## Momentum relaxation by sidewall roughness with exponential correlation

A carrier layer held against a fin sidewall is scattered by the deviations of that sidewall from a plane. For an exponential height correlation and a perturbation proportional to the height, the momentum relaxation rate has a closed form in complete elliptic integrals. This form gives the dependence on the wavevector $k$ and on the correlation length $L$.

### Premises and conventions

1. The mean sidewall is a plane of area $A$, with $A\gg L^2$ and the limit $A\to\infty$ taken at the end. In-plane positions are $\mathbf r$. The carriers occupy one subband with isotropic parabolic energy $E=\hbar^2k^2/2m$, where $k>0$, and their in-plane states are $e^{i\mathbf k\cdot\mathbf r}/\sqrt A$.
2. The height deviation $h(\mathbf r)$ has zero mean and the correlation
$$\langle h(\mathbf r)h(\mathbf r')\rangle=\Delta^2e^{-|\mathbf r-\mathbf r'|/L},$$
where $\Delta$ is the root-mean-square height.
3. Within the subband the perturbation is $V(\mathbf r)=F\,h(\mathbf r)$. The prefactor $F$ is a constant force, independent of the initial and final wavevectors. Screening of $V$ is left out.
4. Scattering is elastic, conserves spin and follows Fermi's golden rule, with the squared matrix element averaged over the roughness.

The complete elliptic integrals are written with the parameter $p$, which is the square of the modulus:
$$K(p)=\int_0^{\pi/2}\frac{d\varphi}{D},\qquad E(p)=\int_0^{\pi/2}D\,d\varphi,\qquad D=\sqrt{1-p\sin^2\varphi},\qquad 0\le p<1.$$
The symbol $E(p)$, with its argument, is an elliptic integral; $E$ without an argument is an energy.

### From the height correlation to the matrix element

Let $\mathbf q=\mathbf k'-\mathbf k$. The matrix element is
$$M=\frac FA\int d^2r\,h(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}.$$
The average of its squared magnitude contains a double integral over $\mathbf r$ and $\mathbf r'$. The correlation depends on the difference of these positions alone, so for $A\to\infty$ one integration gives a factor $A$:
$$\langle|M|^2\rangle=\frac{F^2}{A}S(q),\qquad S(q)=\Delta^2\int d^2r\,e^{-r/L}e^{-i\mathbf q\cdot\mathbf r}.$$

To evaluate $S$, set $s=1/L$ and first consider the integral without the radial factor $r$:
$$B(s)=\int_0^{2\pi}d\varphi\int_0^\infty dr\,e^{-r(s+iq\cos\varphi)}
=\int_0^{2\pi}\frac{d\varphi}{s+iq\cos\varphi}
=\int_0^{2\pi}\frac{s\,d\varphi}{s^2+q^2\cos^2\varphi}.$$
The imaginary part has dropped out because it changes sign under $\varphi\to\varphi+\pi$. The remaining integrand has equal integrals over the four quadrants. With $t=\tan\varphi$,
$$B(s)=4s\int_0^\infty\frac{dt}{s^2t^2+s^2+q^2}=\frac{2\pi}{\sqrt{s^2+q^2}}.$$
Since $-dB/ds$ restores the factor $r$ of the area element,
$$S(q)=-\Delta^2\frac{dB}{ds}=\frac{2\pi\Delta^2s}{(s^2+q^2)^{3/2}}
=\frac{2\pi\Delta^2L^2}{(1+q^2L^2)^{3/2}}.$$

### From the transition rate to momentum relaxation

The golden rule gives the averaged transition rate
$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\frac{F^2}{A}S(q)\,\delta(E_{k'}-E_k).$$
It is symmetric in $\mathbf k$ and $\mathbf k'$. The exclusion factors in the Boltzmann collision term therefore cancel:
$$f'(1-f)-f(1-f')=f'-f.$$

Consider a distribution $f=f_0(E)+g(E)\cos\phi$, where $\phi$ is the angle between $\mathbf k$ and the driving force. Elastic scattering leaves $f_0$ and $g$ unchanged between the initial and final states. If $\theta$ is the scattering angle, then
$$\cos(\phi+\theta)=\cos\phi\cos\theta-\sin\phi\sin\theta.$$
The second term vanishes in the sum over final states, because $W$ is even in $\theta$. The collision term becomes $-g\cos\phi/\tau$, with
$$\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta).$$

For one spin orientation, the sum becomes $A/(2\pi)^2$ times an integral over $k'\,dk'\,d\theta$. The energy delta function gives
$$\int_0^\infty k'\,dk'\,\delta(E_{k'}-E_k)=\frac m{\hbar^2},$$
and sets $k'=k$, so that $q=2k\sin(\theta/2)$ for $0\le\theta\le2\pi$. Hence
$$\frac1\tau=\frac{mF^2}{2\pi\hbar^3}\int_0^{2\pi}S(q)(1-\cos\theta)\,d\theta
=\frac{mF^2\Delta^2L^2}{\hbar^3}\,J(kL),$$
$$J(kL)=\int_0^{2\pi}\frac{1-\cos\theta}{[1+4k^2L^2\sin^2(\theta/2)]^{3/2}}\,d\theta.$$

### Reduction to complete elliptic integrals

Put $a=2kL$ and $\varphi=\theta/2$. Since $1-\cos\theta=2\sin^2\varphi$, $d\theta=2\,d\varphi$, and the integrals over the two halves of $0\le\varphi\le\pi$ are equal,
$$J=8\int_0^{\pi/2}\frac{\sin^2\varphi}{(1+a^2\sin^2\varphi)^{3/2}}\,d\varphi.$$
Replace $\varphi$ by $\pi/2-\varphi$ and define
$$p=\frac{a^2}{1+a^2}=\frac{4k^2L^2}{1+4k^2L^2}.$$
Then $1+a^2\cos^2\varphi=(1+a^2)D^2$, and
$$J=\frac8{(1+a^2)^{3/2}}\int_0^{\pi/2}\frac{\cos^2\varphi}{D^3}\,d\varphi.$$

The definition of $D$ gives $\cos^2\varphi=[D^2-(1-p)]/p$. The integral therefore requires $K(p)$ and the integral of $D^{-3}$. Direct differentiation gives
$$p\frac d{d\varphi}\left(\frac{\sin\varphi\cos\varphi}{D}\right)=D-\frac{1-p}{D^3}.$$
To verify this, multiply both sides by $D^3$: each becomes $p(1-2\sin^2\varphi+p\sin^4\varphi)$. The bracket on the left vanishes at $0$ and $\pi/2$, so
$$\int_0^{\pi/2}\frac{d\varphi}{D^3}=\frac{E(p)}{1-p}.$$
Consequently,
$$\int_0^{\pi/2}\frac{\cos^2\varphi}{D^3}\,d\varphi=\frac{K(p)-E(p)}p.$$
With $p(1+a^2)=a^2$, the rate is
$$\boxed{\frac1\tau=\frac{mF^2\Delta^2L^2}{\hbar^3}\,
\frac{2[K(p)-E(p)]}{k^2L^2\sqrt{1+4k^2L^2}},\qquad
p=\frac{4k^2L^2}{1+4k^2L^2}.}$$

### The two limits

**Small $kL$.** Expansion of the integrand in $a^2$ gives
$$J=8\int_0^{\pi/2}\left(\sin^2\varphi-\frac32a^2\sin^4\varphi+O(a^4)\right)d\varphi.$$
The integrals of $\sin^2\varphi$ and $\sin^4\varphi$ are $\pi/4$ and $3\pi/16$. With $a=2kL$,
$$J=2\pi\left[1-\frac92(kL)^2+O\big((kL)^4\big)\right],\qquad
\frac1\tau\to\frac{2\pi mF^2\Delta^2L^2}{\hbar^3}.$$
At fixed $L$ the limiting rate is independent of $k$. Its dependence on the correlation length is $L^2$.

**Large $kL$.** Now $p\to1$. Let $\epsilon=\sqrt{1-p}=1/\sqrt{1+a^2}$. Reflection of the integration angle turns the first elliptic integral into
$$K(p)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{\epsilon^2+p\sin^2\varphi}}.$$
Split the numerator as $1=\cos\varphi+(1-\cos\varphi)$. The first part is elementary:
$$\int_0^{\pi/2}\frac{\cos\varphi\,d\varphi}{\sqrt{\epsilon^2+p\sin^2\varphi}}
=\frac1{\sqrt p}\operatorname{arsinh}\frac{\sqrt p}{\epsilon}=\ln\frac2\epsilon+o(1).$$
For the second part,
$$\epsilon^2+p\sin^2\varphi=\sin^2\varphi+\epsilon^2\cos^2\varphi\ge\sin^2\varphi.$$
Its integrand is therefore bounded by $(1-\cos\varphi)/\sin\varphi=\tan(\varphi/2)$, which is integrable. By dominated convergence its limit is
$$\int_0^{\pi/2}\tan\frac\varphi2\,d\varphi=\ln2.$$
Thus $K(p)=\ln(4/\epsilon)+o(1)$. In the same limit $D\to\cos\varphi$, so $E(p)\to1$. Insertion into the closed form gives
$$J=\frac{\ln(8kL)-1+o(1)}{(kL)^3}\sim\frac{\ln(kL)}{(kL)^3}.$$
At fixed $L$ the rate falls with $k$ by this law. At fixed $k$ the prefactor $L^2$ changes the dependence on correlation length to $\ln(kL)/L$.

### The correlation length of strongest relaxation

At fixed $k$, $F$ and $\Delta$, the rate grows as $L^2$ for small $L$ and falls for large $L$. The maximum between these limits follows from the closed form. Since $L^2J$ is proportional to $a^2J$, it suffices to consider
$$G(p)=\frac{a^2J}{8}=\sqrt{1-p}\,[K(p)-E(p)].$$
From $D^{-1}-D=p\sin^2\varphi/D$,
$$K(p)-E(p)=\int_0^{\pi/2}\frac{p\sin^2\varphi}{D}\,d\varphi.$$
Differentiate under the integral and use $p\sin^2\varphi=1-D^2$:
$$\frac{d}{dp}[K(p)-E(p)]=\frac1{2p}\int_0^{\pi/2}\left(\frac1{D^3}-D\right)d\varphi=\frac{E(p)}{2(1-p)}.$$
The product rule then gives
$$\frac{dG}{dp}=\frac{2E(p)-K(p)}{2\sqrt{1-p}}.$$

As $p$ rises from 0 to 1, $K(p)$ increases from $\pi/2$ without bound, while $E(p)$ decreases from $\pi/2$ to 1. The derivative therefore changes sign once, from positive to negative, where
$$K(p)=2E(p).$$
The root is $p=$ 0.8261. Because $p$ increases with $L$ at fixed $k$, this root marks the single maximum of the rate as a function of $L$. It corresponds to $kL=$ 1.090. Beyond it, a longer correlation length at fixed $\Delta$ lowers the rate.

On a logarithmic scale of $kL$, the rate falls more gradually beyond its maximum than it rises before it. The curve shows $(kL)^2J(kL)$, which is $1/\tau$ in units of $mF^2\Delta^2/(\hbar^3k^2)$, as $L$ varies with $k$, $F$ and $\Delta$ held fixed. The vertical line marks the maximum at $kL=$ 1.090.

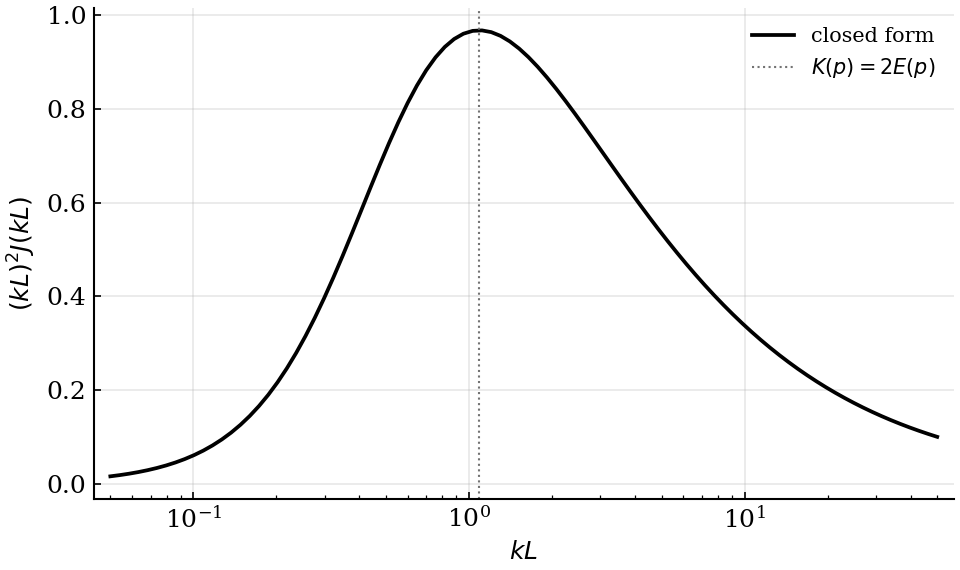

### Illustration: a germanium fin

The annealed sidewalls of a germanium fin are described by $L=$ 20 nm. The carrier considered has in-plane kinetic energy $k_BT$ at $T=$ 300 K. The model uses an assumed mass $m=$ 0.2 $m_e$, an assumed root-mean-square height $\Delta=$ 0.3 nm and an assumed carrier density $n=$ 5 × 10¹² cm$^{-2}$ at each of two equal sidewalls. The static dielectric constant of germanium is $\varepsilon_r=$ 16.2 at 300 K (compiled value, Ioffe Institute).

**Prefactor.** Let $z$ point from one sidewall into the fin. The sidewall is modelled as a hard wall, and its carrier layer ends before the fin's midplane. For a wall displaced to $z=h$, put $z=h+u$. The carrier then occupies $u>0$ in the potential $U(h+u)$. With $U$ held fixed, the Hellmann–Feynman theorem gives the derivative of the subband level with respect to $h$ as $\langle U'\rangle$. The model takes this local, first-order level shift as the perturbation, so $F=\langle U'\rangle$.

The fin contains no fixed charge, and symmetry makes the normal field vanish at its midplane. Let $\rho(z)$ be the carrier number density of one layer and $N(z)$ the number per area between $z$ and the midplane. Then $N'=-\rho$ and $N(0)=n$. Gauss's law gives the force magnitude $U'(z)=e^2N(z)/(\varepsilon_0\varepsilon_r)$, directed so as to hold the carriers against the sidewall. Its average is
$$F=\frac{e^2}{\varepsilon_0\varepsilon_r n}\int\rho N\,dz
=-\frac{e^2}{\varepsilon_0\varepsilon_r n}\int NN'\,dz
=\frac{e^2n}{2\varepsilon_0\varepsilon_r}.$$
For the stated inputs, $F=$ 27.9 meV/nm.

**Rate.** The wavevector is
$$k=\frac{\sqrt{2mk_BT}}{\hbar},$$
which equals 0.368 nm$^{-1}$. The remaining quantities are:

| Quantity | Value |
|---|---:|
| $kL$ | 7.37 |
| $p$ | 0.99542 |
| $J(kL)$ | 0.00767 |
| $1/\tau$ | 8.58 × 10¹¹ s$^{-1}$ |
| $\tau$ | 1.16 ps |

The large-$kL$ expression $[\ln(8kL)-1]/(kL)^3$ differs from the closed-form value of $J$ by 0.31 percent.

At this wavevector the rate is largest for $L=$ 2.96 nm. The given correlation length lies beyond that maximum. Doubling it to 40 nm at fixed $\Delta$ multiplies the model's rate by 0.614. For this carrier, longer sidewall correlation at unchanged height therefore means slower momentum relaxation.